Student: An adatom diffuses on a round island top of radius R with diffusion constant D. A kink opens a window of half-angle ε ≪ 1 in the edge. For a uniform start the narrow escape time is

T₀ = (R²/D)[ln(2/ε) + 1/8].   (1)

The barrier at the kink appears nowhere. A low barrier is still a barrier, so where did it go?

Lecturer: Formula (1) assumes that the window absorbs the atom at first contact. Let us drop that and keep the rest: one atom, isotropic diffusion with constant D, a rim that reflects outside the window, and no return after escape. Let the outward flux per unit length of window be κ times the probability density there. The coefficient κ is a speed, and perfect absorption is κ → ∞. Diffusion with this boundary condition is self-adjoint, so the mean escape time T from the starting point (r, θ) obeys the same condition:

D∇²T = −1 for r < R,
−D ∂T/∂r = κT on the window, |θ| < ε,
∂T/∂r = 0 on the rest of the rim.

Student: Then the whole derivation has to be redone.

Lecturer: The first part does not use κ. By the divergence theorem, −D ∂T/∂r integrated along the rim equals the area A = πR². So write −D ∂T/∂r = πR P(θ) on the rim, where P vanishes outside the window and ∫P dθ = 1. Matching Fourier series gives

T = C + (R² − r²)/(4D) − (R²/D) Σ (1/n)(r/R)ⁿ ∫P(θ′) cos n(θ − θ′) dθ′,   (2)

with n running from 1 to ∞ and C a constant. The sum vanishes at the centre and averages to zero over the disc. The time is therefore C + R²/(4D) from the centre and ⟨T⟩ = C + R²/(8D) for a uniform start. A barrier changes C, and so shifts both by the same amount.

On the rim use Σ cos(nψ)/n = −ln|2 sin(ψ/2)|. Inside the window replace 2 sin(ψ/2) by ψ, which drops terms of order ε² from the logarithm. Put θ = εx and P dθ = p(x) dx, and define h by C = (R²/D)[ln(1/ε) + h]. On the window, (2) becomes

T = (R²/D)[h + ∫p(y) ln|x − y| dy].

Integrals over x and y run from −1 to 1, and ∫p dx = 1.

Student: I still have not seen the assumption.

Lecturer: It enters now. The window condition says T = πRP/κ = (R²/D)πλp, where

λ = D/(κa)

and a = εR is the half-width of the window. Equating the two expressions for T gives

h = −∫p(y) ln|x − y| dy + πλp(x) for |x| < 1.   (3)

Perfect absorption deletes the last term. The solution is then p₀ = 1/[π√(1 − x²)], for which ∫p₀(y) ln|x − y| dy = −ln 2 throughout the window. Hence h = ln 2, which is (1), with 1/4 in place of 1/8 for a start at the centre. The parameter that was set to zero compares the length D/κ with the window, not with the island.

Student: Then restore it and expand in λ.

Lecturer: First turn (3) into a minimum principle. Define

E[p] = −∬p(x)p(y) ln|x − y| dx dy,
F[p] = E[p] + πλ∫p² dx.

Multiplying (3) by p and integrating gives h = F[p]. Now add to the solution any q with ∫q dx = 0. By (3) the term linear in q vanishes, so

F[p + q] = h + E[q] + πλ∫q² dx.

The identity −ln|s| = ∫₀^∞ (cos ks − cos k) dk/k gives E[q] = ∫₀^∞ |Q(k)|² dk/k ≥ 0, where Q(k) = ∫q(x) exp(−ikx) dx. So h is the minimum of F over normalised profiles. Because F is stationary there, the change of p with λ does not contribute to the derivative, and

dh/dλ = π∫p² dx.

Student: At λ = 0 that is π∫p₀² dx, which diverges at both ends. Your correction is infinite.

Lecturer: Its slope is. At a small distance s from an end, p₀ grows as 1/√s. The part of the profile within that distance makes the integral in (3) vary by an amount of order sp, to be compared with πλp. The last term therefore takes over at s of order λ and rounds off the peak. Cutting the integral off there gives (1/π) ln(1/λ) + O(1). The rounded ends, where p² is of order 1/λ over a length of order λ, add O(1). Integrating with respect to λ, we find the first correction ΔT = ⟨T⟩ − T₀:

ΔT = (R²/D)[(λ/π) ln(1/λ) + O(λ)] for λ ≪ 1.   (4)

Student: But a kink is of atomic size, and a stands in the denominator of λ. Why should λ be small?

Lecturer: It need not be, and the minimum principle covers every λ. For a lower bound, minimise the two parts of F separately. The case λ = 0 shows that E[p] ≥ ln 2, and the Cauchy–Schwarz inequality gives ∫p² dx ≥ 1/2. For an upper bound, try the flat profile p = 1/2, which has E = 3/2 − ln 2. Thus

ln 2 + πλ/2 ≤ h ≤ 3/2 − ln 2 + πλ/2.

Since (R²/D)πλ/2 = A/(2aκ), this reads

ΔT = A/(2aκ) + (R²/D)δ, with 0 ≤ δ ≤ 3/2 − 2 ln 2 ≈ 0.114.   (5)

The first term is a crossing time: an atom spread evenly at density 1/A leaves through a length 2a at the rate 2aκ/A. The search time T₀ and the crossing time add, up to a remainder whose bound does not depend on κ. Equation (4) describes how that remainder goes to zero at small λ.

Student: Now give me a lead island. What is κ?

Lecturer: We need a model, and the numbers will be the model's. Let the atom hop on a square lattice with an assumed spacing b = 0.35 nm over an assumed barrier U = 60 meV. Then D = b²ν exp(−βU), where 1/β is k_B times the temperature. Assume the attempt frequency ν = k_BΘ/(2πħ), where Θ = 105 K is the Debye temperature of Pb (compiled value, Wikipedia). Assume also that the kink is one spacing wide, 2a = b, and that the hop across it has the same ν and an extra barrier W.

To fix κ, treat the window as a straight edge, with the rim one spacing beyond the last site. If the density at that site is ρ₁, the flux is j = (D/b) exp(−βW) ρ₁. Extrapolated linearly to the rim, the density is ρ = ρ₁ − jb/D. Setting j = κρ gives

D/κ = b[exp(βW) − 1], so λ = 2[exp(βW) − 1].   (6)

In this model, perfect absorption means W = 0.

Take R = 20 nm at 100 K. Then ε = 0.00875, D = 2.54 × 10⁻⁶ cm²/s and T₀ = 8.76 × 10⁻⁶ s. For four assumed values of W, (5) and (6) give:

W = 2 meV: λ = 0.522, ΔT/T₀ between 0.15 and 0.17
W = 10 meV: λ = 4.38, ΔT/T₀ between 1.24 and 1.26
W = 20 meV: λ = 18.4, ΔT/T₀ between 5.19 and 5.21
W = 40 meV: λ = 205, ΔT/T₀ between 58.08 and 58.10

These ratios depend on ε and βW alone, since ν and U cancel. At W = 20 meV the correction is more than five times T₀. Search and crossing together take 5.43 × 10⁻⁵ s, and the remainder adds at most 0.33 percent to that.

Student: On a larger island the search takes longer. Surely that rescues (1)?

Lecturer: The crossing time grows as R² too, so the search gains through the logarithm alone. The two times are equal when πλ/2 = ln(2/ε) + 1/8. By (6), that happens at the extra barrier

W* = (1/β) ln{1 + [ln(2/ε) + 1/8]/π}.

For our island W* = 8.78 meV, or 1.02 times the thermal energy 1/β. Raising the radius to 200 nm with the same kink moves it to 10.8 meV. For any extra barrier above W*, formula (1) gives less than half of the mean escape time.

The mean escape time is plotted against W for the island with R = 20 nm at 100 K, as the sum of the search and crossing times, to which the remainder in (5) adds at most 2.05 percent. Well below W* it stays close to T₀. Well above W* it follows the crossing time, which grows as exp(βW), while formula (1) stays flat.

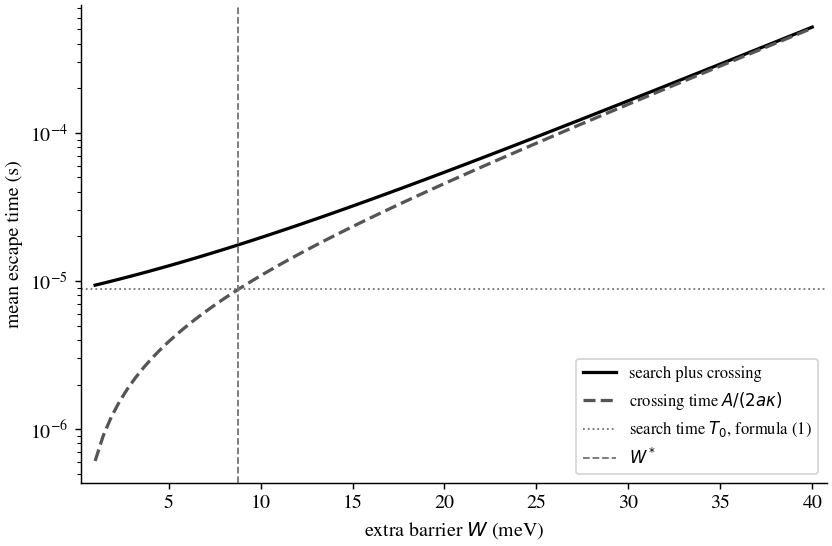

